\section*{The pressure balance}

\textbf{Student.} The crucible stands in vacuum, so nothing presses on the melt. A vapour cavity near the hot floor should grow at any temperature.

\textbf{Lecturer.} The evaporating atoms press on it. Take these premises: the melt is at rest, its flat surface has one temperature $T_s$, there is no background gas, every atom that strikes the surface sticks, and no emitted atom returns. By detailed balance the emitted atoms fill the outgoing half of the Maxwell distribution at the saturation density $n$. With atomic mass $m$ and normal velocity $u$, their momentum flux is
\begin{equation}
n m\int_0^\infty u^2\sqrt{\frac{m}{2\pi kT_s}}\,e^{-mu^2/2kT_s}\,du=\frac{nkT_s}{2}=\frac{p_s}{2},
\label{recoil}
\end{equation}
where $p_s=p(T_s)$ and $p(T)$ is the saturation pressure over a flat surface. The melt just below the surface carries this recoil pressure.

\textbf{Student.} A saturated vapour presses with $p_s$, not with half of it.

\textbf{Lecturer.} In a closed vessel an equal flux arrives and delivers the other half. Free-molecular flow into vacuum has no arriving flux.

Now the cavity. It is a sphere of radius $a$ centred at depth $d$, free of permanent gas, with its wall held at one temperature $T_b$. Its vapour has the pressure $p(T_b)$. The melt around it has the pressure $p_s/2+\rho g d$, with density $\rho$ and gravity $g$. Growth by $da$ yields the work of the pressure difference times $4\pi a^2da$ and costs the surface energy $8\pi\gamma a\,da$, with surface tension $\gamma$. The cavity therefore grows from rest if
\begin{equation}
p(T_b)>P,\qquad P=\frac{p_s}{2}+\rho g d+\frac{2\gamma}{a}.
\label{threshold}
\end{equation}

\textbf{Student.} At equality it would sit there peacefully.

\textbf{Lecturer.} That equilibrium is unstable. At fixed $T_b$ and $d$, the excess $p(T_b)-P$ changes with radius at the rate $2\gamma/a^2>0$. A slightly larger cavity is driven outward, and a slightly smaller one is driven inward. Solving for the radius at equality gives
\begin{equation}
a_*=\frac{2\gamma}{p(T_b)-p_s/2-\rho g d},
\label{critical}
\end{equation}
provided the denominator is positive. If it is zero or negative, no radius satisfies the growth condition.

\section*{Dimensional analysis}

\textbf{Student.} I count too many parameters for a useful scaling law.

\textbf{Lecturer.} Count dimensions as well. The load $P$ depends on $p_s$, $\rho g$, $d$, $\gamma$ and $a$. These six quantities are built from two dimensions, pressure and length, so they form four groups. Choose
\begin{equation}
\frac{P}{p_s},\qquad \Pi_d=\frac{\rho g d}{p_s},\qquad \Pi_a=\frac{2\gamma}{a\,p_s},\qquad \frac ad .
\end{equation}
The balance (\ref{threshold}) then reads $P/p_s=\frac12+\Pi$ with $\Pi=\Pi_d+\Pi_a$. The group $a/d$ drops out because we took one melt pressure around the whole cavity.

\textbf{Student.} That step hides a condition.

\textbf{Lecturer.} It does. The melt pressure varies by $2\rho g a$ from the top of the cavity to its bottom. Divided by the capillary jump $2\gamma/a$, this is $a^2/\ell^2$, where $\ell=\sqrt{\gamma/\rho g}$. The spherical model takes $a^2\ll\ell^2$, and $a<d$ keeps the cavity submerged.

For temperature, take a saturation law with constant evaporation energy $L$ per atom:
\begin{equation}
p(T)=p_0\exp\!\left[-\frac Lk\left(\frac1T-\frac1{T_0}\right)\right].
\label{law}
\end{equation}
Let $T_c$ be the threshold temperature, defined by $p(T_c)=P$. With $\lambda=L/kT_s$, the law gives $\ln(P/p_s)=\lambda(1-T_s/T_c)$. The relative superheat is then
\begin{equation}
\theta=\frac{T_c-T_s}{T_s}=\frac{\ln(\frac12+\Pi)}{\lambda-\ln(\frac12+\Pi)} .
\label{theta}
\end{equation}
A positive finite $T_c$ requires $\ln(\frac12+\Pi)<\lambda$. Two numbers, $\Pi$ and $\lambda$, fix the relative superheat.

\section*{Small and large static load}

\textbf{Student.} For $\Pi<\frac12$ your logarithm is negative. A negative superheat cannot be right.

\textbf{Lecturer.} It means that the threshold lies below the surface temperature. The recoil supplies half of $p_s$, while a cavity at $T_s$ holds the full $p_s$. The other half is available to carry depth and capillarity. Expanding (\ref{theta}) for $\Pi\ll1$ gives
\begin{equation}
\theta=-\frac{\ln2}{\lambda+\ln2}+\frac{2\lambda\,\Pi}{(\lambda+\ln2)^2}+O(\Pi^2).
\label{smallpi}
\end{equation}
For large $\Pi$, use $\ln(\frac12+\Pi)=\ln\Pi+1/(2\Pi)+O(\Pi^{-2})$. With $\lambda-\ln\Pi$ positive and not small,
\begin{equation}
\theta=\frac{\ln\Pi}{\lambda-\ln\Pi}+\frac{\lambda}{2\Pi(\lambda-\ln\Pi)^2}+\dots
\label{largepi}
\end{equation}
The crossover is at $\Pi=\frac12$. There the recoil equals the static load, and $\theta$ changes sign. Near it $\theta\approx(\Pi-\frac12)/\lambda$.

\section*{Radius, depth, tension and density}

\textbf{Student.} Give me temperatures. I cannot set $\Pi$ on a power supply.

\textbf{Lecturer.} Invert (\ref{law}) and differentiate:
\begin{equation}
T(P)=\left[\frac1{T_0}-\frac kL\ln\frac P{p_0}\right]^{-1},\qquad
\frac{dT}{d\ln P}=\frac{kT^2}{L}.
\label{inverse}
\end{equation}
If the load is $P_1(1+\epsilon)$ with small $\epsilon$, then
\begin{equation}
T_c=T_1+\frac{kT_1^2}{L}\,\epsilon+O(\epsilon^2),\qquad T_1=T(P_1).
\label{lemma}
\end{equation}
Where one part $P_1$ of the load dominates, (\ref{lemma}) gives the threshold, with the rest of the load written as $\epsilon P_1$.

For the radius, set $A=p_s/2+\rho g d$ and $a_c=2\gamma/A$:
\begin{equation}
\begin{array}{lll}
a\ll a_c: & P_1=2\gamma/a, & \epsilon=a/a_c,\\
a\gg a_c: & P_1=A, & \epsilon=a_c/a.
\end{array}
\label{radius}
\end{equation}
For the depth, set $D=p_s/2+2\gamma/a$ and $d_c=D/\rho g$:
\begin{equation}
\begin{array}{lll}
d\ll d_c: & P_1=D, & \epsilon=d/d_c,\\
d\gg d_c: & P_1=\rho g d, & \epsilon=d_c/d.
\end{array}
\label{depth}
\end{equation}

\textbf{Student.} You left out surface tension, density and gravity.

\textbf{Lecturer.} They are in these lines already. Tension enters $P$ through $\gamma/a$, so large $\gamma$ acts like small $a$, and the crossover is $\gamma_c=aA/2$. Density and gravity enter through $\rho g d$, so their product crosses over at $(\rho g)_c=D/d$. The corrections are the corresponding ratios, $\gamma/\gamma_c$ or $\rho g/(\rho g)_c$ and their inverses.

\textbf{Student.} Then a cavity ten times smaller needs ten times the temperature.

\textbf{Lecturer.} It needs ten times the pressure once capillarity dominates. By (\ref{inverse}), that lowers $1/T_c$ by $(k/L)\ln10$. The radius acts through a logarithm.

\section*{Surface temperature and evaporation energy}

\textbf{Student.} A hotter surface presses harder on the melt. So heating the surface should protect against spitting.

\textbf{Lecturer.} Separate the threshold from the superheat. Let $B=\rho g d+2\gamma/a$ stay fixed. Differentiating $p(T_c)=p_s/2+B$ gives
\begin{equation}
\frac{dT_c}{dT_s}=\frac{p_s}{2P}\left(\frac{T_c}{T_s}\right)^2 .
\label{slope}
\end{equation}
The threshold does rise. Where this slope is below one, the surface temperature rises faster, and the required superheat $T_c-T_s$ falls.

For a cold surface, $p_s\ll2B$, take $P_1=B$ and $\epsilon=p_s/2B$ in (\ref{lemma}). For a hot surface, $p_s\gg2B$, take $P_1=p_s/2$ and $\epsilon=2B/p_s$, so that $T_1=T_s/(1+\ln2/\lambda)$. The two regimes meet at the surface temperature $T_\times$ with
\begin{equation}
p(T_\times)=2B .
\label{cross}
\end{equation}

\textbf{Student.} And the evaporation energy?

\textbf{Lecturer.} Hold $r_P=P/p_s$ fixed and vary $\lambda$. For $\lambda\gg|\ln r_P|$,
\begin{equation}
\theta=\frac{\ln r_P}{\lambda}+\frac{(\ln r_P)^2}{\lambda^2}+O(\lambda^{-3}).
\label{largelambda}
\end{equation}
For $r_P>1$, $\theta$ grows without bound as $\lambda$ falls towards $\ln r_P$. It passes one at $\lambda=2\ln r_P$, which marks the crossover. For $r_P<1$ and $\lambda\ll|\ln r_P|$, one finds $\theta=-1+\lambda/|\ln r_P|+O(\lambda^2)$, with the crossover at $\lambda=|\ln r_P|$. At $r_P=1$, $\theta$ vanishes for every positive $\lambda$.

\section*{Two objections to the premises}

\textbf{Student.} The melt around the cavity is not at its saturation pressure. That should change the vapour pressure inside.

\textbf{Lecturer.} It does, and the shift can be derived. Let the melt around the cavity have pressure $p_l=p_s/2+\rho g d$ and atomic volume $v=m/\rho$, independent of pressure. For ideal vapour, equal chemical potentials give a cavity pressure $p_b$ with
\begin{equation}
kT\ln\frac{p_b}{p(T)}=v\,[p_l-p(T)].
\label{kelvin}
\end{equation}
At threshold $p_b=P=p_l+2\gamma/a$. To first order in $vP/kT$, the required $p(T)$ exceeds $P$ by the fraction $2\gamma v/(akT)$. With (\ref{lemma}) the threshold rises by
\begin{equation}
\delta T_c=\frac{2\gamma m\,T_c}{\rho a L}.
\label{shift}
\end{equation}

\textbf{Student.} And if emitted atoms collide and come back?

\textbf{Lecturer.} Model the returning atoms as a half-Maxwellian at $T_s$ with a fraction $f$ of the emitted flux, all sticking. They add $fp_s/2$, so the recoil becomes $(1+f)p_s/2$. Zero superheat then requires $(1-f)p_s/2=B$. At $f=1$ the load is $p_s+B$, so any positive $B$ demands a positive superheat.

To decide whether $f=0$ is consistent, compare the source width $W$ with the mean free path at saturation density,
\begin{equation}
\Lambda=\frac{kT_s}{\sqrt2\,\sigma p_s},
\label{mfp}
\end{equation}
where $\sigma$ is the collision cross-section. We adopt $\Lambda>W$ as the criterion for free-molecular flow.

\section*{A wiring-metal melt overheated from below}

\textbf{Student.} Now put in numbers, and tell me which ones are invented.

\textbf{Lecturer.} Take a model melt of a wiring metal with atomic mass 63.5 amu. The assumed parameters are $\rho=$ 8000 kg/m$^3$, $\gamma=$ 1.2 N/m, $L=$ 3.2 eV, a saturation pressure $p_0=$ 100 Pa at $T_0=$ 1800 K, and $\sigma=$ 0.3 nm$^2$. The results belong to this model.

The given conditions are $T_s=$ 1500 K, $W=$ 10 mm, $d=$ 10 mm, $a=$ 1 mm and $g=$ 9.81 m/s$^2$. The cavity lies in a hot floor layer of uniform temperature.

The surface has $p_s=$ 1.61 Pa and $\Lambda=$ 30.2 mm, which exceeds $W$. The recoil is 0.807 Pa, the depth term 785 Pa and the capillary term 2400 Pa. Thus $\Pi=$ 1970 and $\lambda=$ 24.8. Equation (\ref{theta}) gives $T_c=$ 2163 K, a superheat of 663 K.

\textbf{Student.} How much of that comes from the recoil?

\textbf{Lecturer.} The cold-surface correction is 31.9 mK. Full return, $f=1$, would add the same amount again to first order. The chemical-potential shift (\ref{shift}) is 0.133 mK. By (\ref{slope}), one kelvin at the surface moves $T_c$ by 0.527 mK, so here a warmer surface reduces the required superheat.

At the same depth and surface temperature, the radius gives:

\begin{center}
\begin{tabular}{cccc}
$a$ (mm) & $P$ (kPa) & $T_c$ (K) & $T_c-T_s$ (K)\\ \hline
1 & 3.19 & 2163 & 663\\
0.1 & 24.8 & 2456 & 956\\
0.01 & 241 & 2891 & 1390
\end{tabular}
\end{center}

\textbf{Student.} Where are the crossovers?

\textbf{Lecturer.} In radius, $a_c=$ 3.05 mm. In depth, for the 1 mm cavity, $d_c=$ 30.6 mm. The capillary length is $\ell=$ 3.91 mm, and $a^2/\ell^2=$ 0.0654 for that cavity. Since $a_c$ exceeds $\ell/2$, no radius at this depth is both much larger than $a_c$ and much smaller than $\ell$. The large-radius regime of (\ref{radius}) lies outside the spherical model here.

\textbf{Student.} And the hot-surface regime, where no superheat is needed?

\textbf{Lecturer.} Equation (\ref{cross}) puts it above $T_\times=$ 2254 K for the 1 mm cavity. At $T_\times$ the mean free path is 11.5 $\mu$m, which is shorter than $W$. The free-molecular premise fails there, so this crossover needs the recoil $(1+f)p_s/2$. For $0<f<1$ the zero-superheat condition becomes $p(T_s)=2B/(1-f)$, which moves it to a higher surface temperature.

\textbf{Student.} Suppose the floor layer is at 2200 K. Does it spit?

\textbf{Lecturer.} We can say which cavities grow. The vapour pressure in the layer is 4.26 kPa, and (\ref{critical}) gives $a_*=$ 0.692 mm. The 1 mm cavity grows, and the 0.1 mm cavity shrinks. If the layer is cooled to 2000 K, where $p(T_b)=A$, the denominator of (\ref{critical}) vanishes. At or below that temperature no vapour cavity at this depth grows in the model, whatever its radius.

Comparing a cavity's radius with $a_*$ amounts to asking whether its wall temperature lies above the threshold curve $T_c(a)$, plotted here for $d=$ 10 mm and $T_s=$ 1500 K. The curve falls as the radius grows and meets the line of the 2200 K layer at $a_*$, so at that temperature only the cavities to the right of the crossing grow. The line at 2000 K, where $p(T_b)=A$, lies below the whole curve.

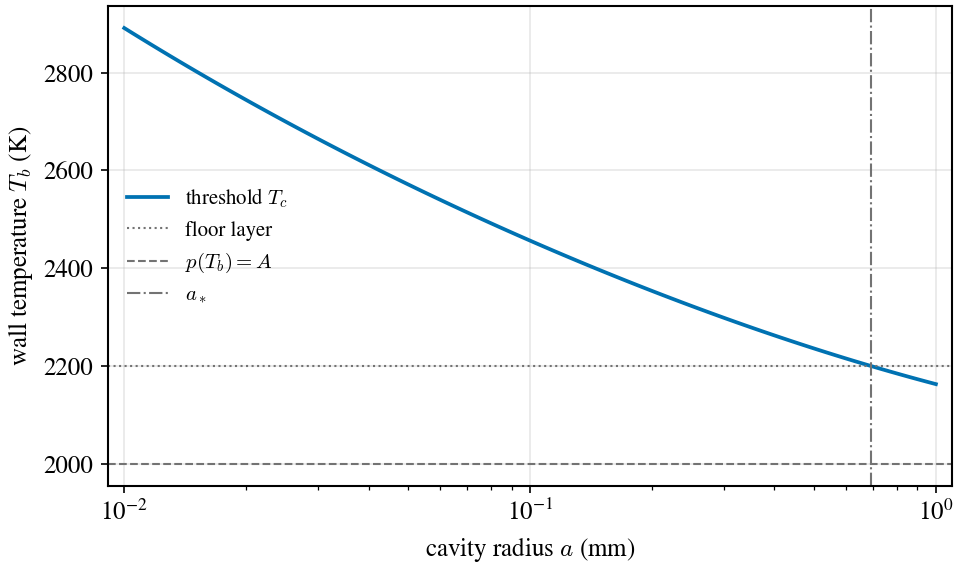

